# How much ammonia diffuses back through a purged branch to an HCl-wetted trap?

**Question**

I have a trap wetted with hydrochloric acid at one end of a branch line. The other end opens into a common exhaust duct that carries ammonia at a mole fraction of 0.01. A nitrogen purge of 5 × 10⁻⁶ mol/s enters at the trap and flows towards the common duct, so ammonia can reach the acid only by diffusing against it.

The branch isn't uniform. Starting at the trap, it is a cylinder of radius 1 cm and length 30 cm, whose temperature rises linearly from 300 K to 400 K. Then comes a cone, 20 cm long and at 400 K throughout, which widens to a radius of 2 cm at the common duct.

How much ammonia reaches the trap in a run of 10⁶ s? And what purge flow keeps the total down to 10⁻⁶ mol?

**Answer**

The leak depends on the duct through a single integral. The seven problems below derive it, evaluate it for your branch and then solve for the purge.

**Conventions.** The coordinate $z$ runs from the trap, $z=0$, to the common duct, $z=L$. The purge flows towards $+z$, which is "downstream". The symbols are:

- $y(z)$: mole fraction of ammonia, with $y(L)=y_0$
- $N$: molar flow of the purge
- $A(z)$: cross-sectional area
- $C(z)$: total molar concentration of the gas
- $D(z)$: diffusivity of ammonia in nitrogen
- $\Phi$: molar leak rate of ammonia, counted positive **upstream**, towards the trap

**Premises.** The state is steady, and $y$ is uniform over each cross section. Ammonia neither reacts nor sticks to the wall between the two ends. Diffusion follows Fick's law relative to the molar-average velocity, and thermal diffusion is left out. Ammonia is a trace, so the total molar flow is set equal to $N$; Problem 5 removes this last premise.

---

## Problem 1: The balance along the duct

*Find the differential equation that links $y(z)$ to the leak $\Phi$.*

**Solution.** Two processes carry ammonia through a cross section. The moving gas carries $Ny$ downstream. Diffusion carries $-ACD\,dy/dz$ downstream, which is negative when $y$ rises towards the common duct.

In the steady state, with no source or loss between the ends, the sum is the same at every $z$. By definition this net downstream rate is $-\Phi$:

$$Ny-ACD\,\frac{dy}{dz}=-\Phi .$$

Rearranged,

$$A(z)C(z)D(z)\,\frac{dy}{dz}=Ny+\Phi .$$

The three duct properties enter only as the product $ACD$.

---

## Problem 2: The leak for a perfect sink

*The trap holds $y(0)=0$. Solve the balance for any positive $A(z)C(z)D(z)$ and find $\Phi$.*

**Solution.** Replace $z$ by the dimensionless coordinate

$$s(z)=N\int_0^z\frac{dz'}{A(z')C(z')D(z')},\qquad B=s(L).$$

Since $ds/dz=N/(ACD)$, the balance becomes an equation with constant coefficients:

$$\frac{dy}{ds}=y+\frac{\Phi}{N}.$$

Multiplying by $e^{-s}$ gives

$$\frac{d}{ds}\left(e^{-s}y\right)=\frac{\Phi}{N}e^{-s}.$$

Integration from $s=0$, where $y=0$, yields

$$y(s)=\frac{\Phi}{N}\left(e^{s}-1\right).$$

At the common duct $s=B$ and $y=y_0$, so

$$\boxed{\;\Phi=\frac{N y_0}{e^{B}-1},\qquad B=N\int_0^L\frac{dz}{A(z)C(z)D(z)}\;}$$

and the profile is

$$y(z)=y_0\,\frac{e^{s(z)}-1}{e^{B}-1}.$$

At the trap the convective term $Ny$ vanishes because $y=0$. The whole leak crosses that plane by diffusion.

---

## Problem 3: Separating the duct from the purge

*Write the leak as its value without purge times a suppression factor. Show that more purge means less leak. Then find the direction of the error if the duct is replaced by a uniform one with the same average $ACD$.*

**Solution.** Define the diffusion resistance of the duct,

$$S=\int_0^L\frac{dz}{ACD},\qquad B=NS .$$

Substituting $N=B/S$ gives

$$\Phi=\frac{y_0}{S}\,f(B),\qquad f(B)=\frac{B}{e^{B}-1}.$$

As $B\to0$, $f\to1$, so the trace leak without purge is $\Phi_0=y_0/S$. The derivative is

$$f'(B)=\frac{e^{B}(1-B)-1}{(e^{B}-1)^2}.$$

For $B>0$ the inequality $e^{-B}>1-B$ holds. Multiplied by $e^B$, it shows that the numerator is negative. So $f$ falls steadily from 1 towards 0 as the purge increases, and it stays positive at every finite flow.

The resistance of a duct made of sections is the sum of the section resistances. Changing the order of the sections, each with its own temperature profile, therefore leaves the leak unchanged.

For the averaging error, write $g=ACD$ and $\bar g=\frac1L\int_0^L g\,dz$. The Cauchy–Schwarz inequality gives

$$L^2=\left(\int_0^L\sqrt g\,\frac{1}{\sqrt g}\,dz\right)^2\le\int_0^L g\,dz\int_0^L\frac{dz}{g}=L\bar g\,S .$$

Hence $S\ge L/\bar g$. The averaged duct has too small a resistance, or an equal one if $g$ is uniform. At fixed $N$ the leak falls as $S$ grows, so averaging $ACD$ overstates the leak of a non-uniform duct. The quantity to average is $1/(ACD)$.

---

## Problem 4: The resistance of the branch

*Find $S$ for the cylinder with its temperature gradient followed by the hot cone. Treat the gas as ideal, with*

$$D=D_0\left(\frac{T}{T_0}\right)^{m}\frac{p_0}{p}.$$

**Solution.** With $C=p/(RT)$, the pressure cancels from the product:

$$CD=g_0\left(\frac{T}{T_0}\right)^{\nu},\qquad g_0=\frac{p_0D_0}{RT_0},\qquad \nu=m-1 .$$

Under this diffusion law, the leak at a fixed *molar* purge flow doesn't depend on the pressure in the branch.

**Cylinder.** Let $t=z/L_1$ and $u=T_h/T_0$, where $T_0$ is the trap temperature and $T_h$ the hot-end temperature. Then $T/T_0=1+(u-1)t$, and

$$S_1=\frac{L_1}{\pi a^2g_0}\int_0^1\frac{dt}{[1+(u-1)t]^{\nu}}
=\frac{L_1}{\pi a^2g_0}\,\frac{u^{1-\nu}-1}{(1-\nu)(u-1)} .$$

This form requires $\nu\ne1$ and $u\ne1$.

**Cone.** Here $t$ runs from 0 to 1 along the cone, and the radius is $a+(b-a)t$. The temperature factor is constant:

$$S_2=\frac{L_2u^{-\nu}}{\pi g_0}\int_0^1\frac{dt}{[a+(b-a)t]^2}
=\frac{L_2\,u^{-\nu}}{\pi ab\,g_0}.$$

The cone therefore has the resistance of a cylinder of equal length with area $\pi ab$.

**Values.** The model uses an assumed diffusivity $D_0$ of 0.2 cm²/s at 300 K and 1 atm, and an assumed exponent $m$ of 1.75. These give

- $S_1$ = 1.05 × 10⁶ s/mol
- $S_2$ = 3.16 × 10⁵ s/mol
- $S=S_1+S_2$ = 1.37 × 10⁶ s/mol

All leak rates below rest on these two assumed parameters, so they are results of the model.

---

## Problem 5: Removing the trace premise

*Ammonia moving upstream reduces the total downstream flow. Include this effect for a nitrogen–ammonia mixture, with $N$ now the molar flow of nitrogen alone. Find the first correction to the boxed result, and the leak without purge.*

**Solution.** The total downstream molar flow is $N-\Phi$. The convective term in Problem 1 becomes $(N-\Phi)y$, while the net ammonia rate is still $-\Phi$:

$$ACD\,\frac{dy}{dz}=(N-\Phi)y+\Phi .$$

This is the old equation with $N$ replaced by $N-\Phi$, which is also constant along the duct. Its solution is therefore

$$\Phi=\frac{(N-\Phi)y_0}{e^{(N-\Phi)S}-1}.$$

With $\varphi=\Phi/N$ this reads

$$y_0=\frac{\varphi}{1-\varphi}\left(e^{B(1-\varphi)}-1\right).$$

Expanding to second order in $\varphi$,

$$y_0=\varphi\,(e^B-1)+\varphi^2\left(e^B-1-Be^B\right)+\dots$$

Let $\varphi_t=y_0/(e^B-1)$ be the trace result. Solving to the next order gives

$$\varphi=\varphi_t\left[1+\varphi_t\left(\frac{B}{1-e^{-B}}-1\right)+\dots\right].$$

For $B>0$ we have $1-e^{-B}<B$, so the correction is positive: to this order, the trace formula slightly understates the leak.

Without purge, $N=0$, and the equation for $\Phi$ reduces to $1-e^{-\Phi S}=y_0$. Hence

$$\Phi=-\frac{\ln(1-y_0)}{S}.$$

For small $y_0$ this returns $y_0/S$. At your mole fraction, the logarithmic form exceeds $y_0/S$ by 0.503 percent.

---

## Problem 6: Ammonia reaching the HCl-wetted trap

*Find the leak at the stated purge, the ammonia taken up during the run and the corresponding mass of ammonium chloride.*

**Solution.** The acid surface is assumed to take up every ammonia molecule that reaches it, which sets $y(0)=0$. Vapours from the acid are left out of the branch gas, so ammonia meets HCl only at the trap. The uptake follows

$$\mathrm{NH_3+HCl\rightarrow NH_4Cl},$$

with one mole of HCl consumed, and one mole of salt formed, per mole of ammonia.

The exponent is $B=NS$ = 6.84. The boxed formula then gives:

| Quantity | Without purge | With purge |
|---|---|---|
| Leak rate (mol/s) | 7.31 × 10⁻⁹ | 5.37 × 10⁻¹¹ |
| Ammonia taken up in the run (mol) | 0.00731 | 5.37 × 10⁻⁵ |
| Ammonium chloride formed (g) | 0.391 | 0.00287 |

The column without purge uses the trace value $y_0/S$. The masses use a formula mass of 53.49 amu.

The purge lowers the leak by a factor of 136. The relative correction from Problem 5 is 6.28 × 10⁻⁵ for the purged branch.

The profile of Problem 2 gives the mole fraction where the cylinder meets the cone:

$$y(L_1)=y_0\,\frac{e^{NS_1}-1}{e^{B}-1},$$

which is 0.00205.

Averaging $ACD$ instead of its reciprocal would change the answer. The average over the branch is

$$\bar g=\frac{\pi g_0}{L_1+L_2}\left[a^2L_1\frac{u^{\nu+1}-1}{(\nu+1)(u-1)}+\frac{a^2+ab+b^2}{3}\,L_2u^{\nu}\right].$$

Using $(L_1+L_2)/\bar g$ in place of $S$ would overstate the purged leak by a factor of 4.45.

The uptake with your present purge exceeds the limit of 10⁻⁶ mol, so the flow has to rise.

---

## Problem 7: The purge flow that meets the limit

*Find the flow at which the run delivers exactly the permitted amount of ammonia to the trap.*

**Solution.** The permitted amount $n_{\max}$ in a run of duration $\tau$ corresponds to a leak $\Phi_{\max}=n_{\max}/\tau$. From Problem 3, the required exponent satisfies

$$\frac{B}{e^{B}-1}=r,\qquad r=\frac{\Phi_{\max}S}{y_0}.$$

For your branch $r$ = 1.37 × 10⁻⁴. The left side falls continuously from 1 to 0, so there is one positive solution for any $r$ between 0 and 1. Numerical solution gives $B$ = 11.3, and therefore

$$N_{\mathrm{req}}=\frac{B}{S},$$

which is **8.28 × 10⁻⁶ mol/s**.

This is 1.66 times the present purge. Because the flow sits in the exponent, that increase reduces the leak by a factor of 53.7. Since $f$ decreases with $B$, any larger steady purge also meets the limit under the stated premises.

The plot below shows the ammonia taken up in a run of 10⁶ s against the purge flow, for your branch and a mole fraction of 0.01 at the common duct. At the present purge the curve is still well above the permitted uptake, and it crosses that limit at $N_{\mathrm{req}}$. On the logarithmic scale the fall steepens as the flow rises, so each further increase in purge by the same amount cuts the leak by a larger factor than the one before.

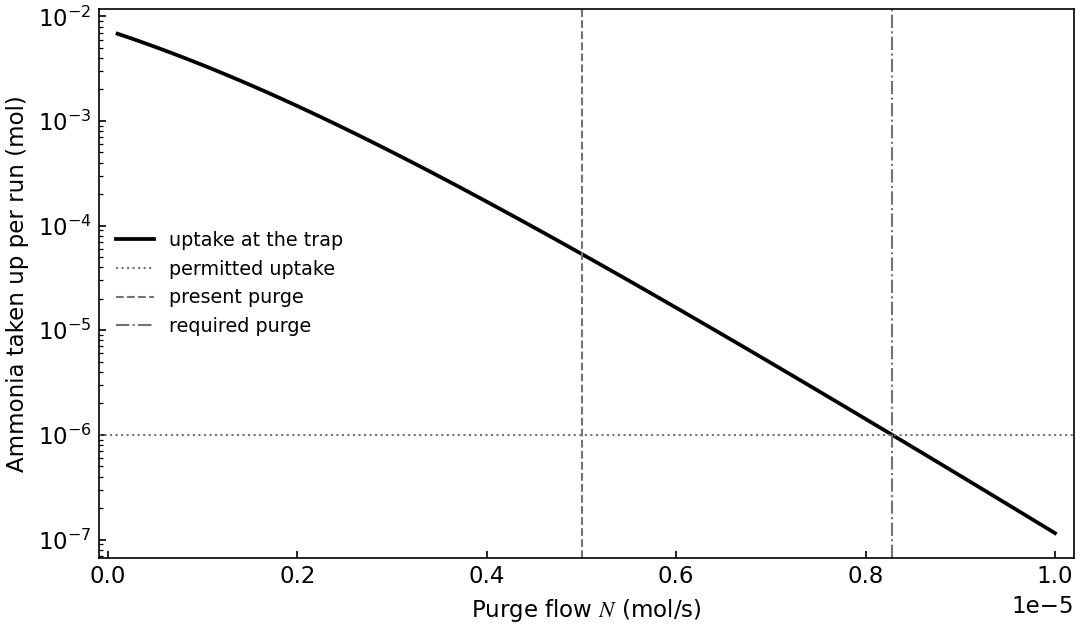

For your two questions, then, the model gives an uptake of 5.37 × 10⁻⁵ mol per run at the present purge, and a minimum purge of 8.28 × 10⁻⁶ mol/s to keep it within 10⁻⁶ mol.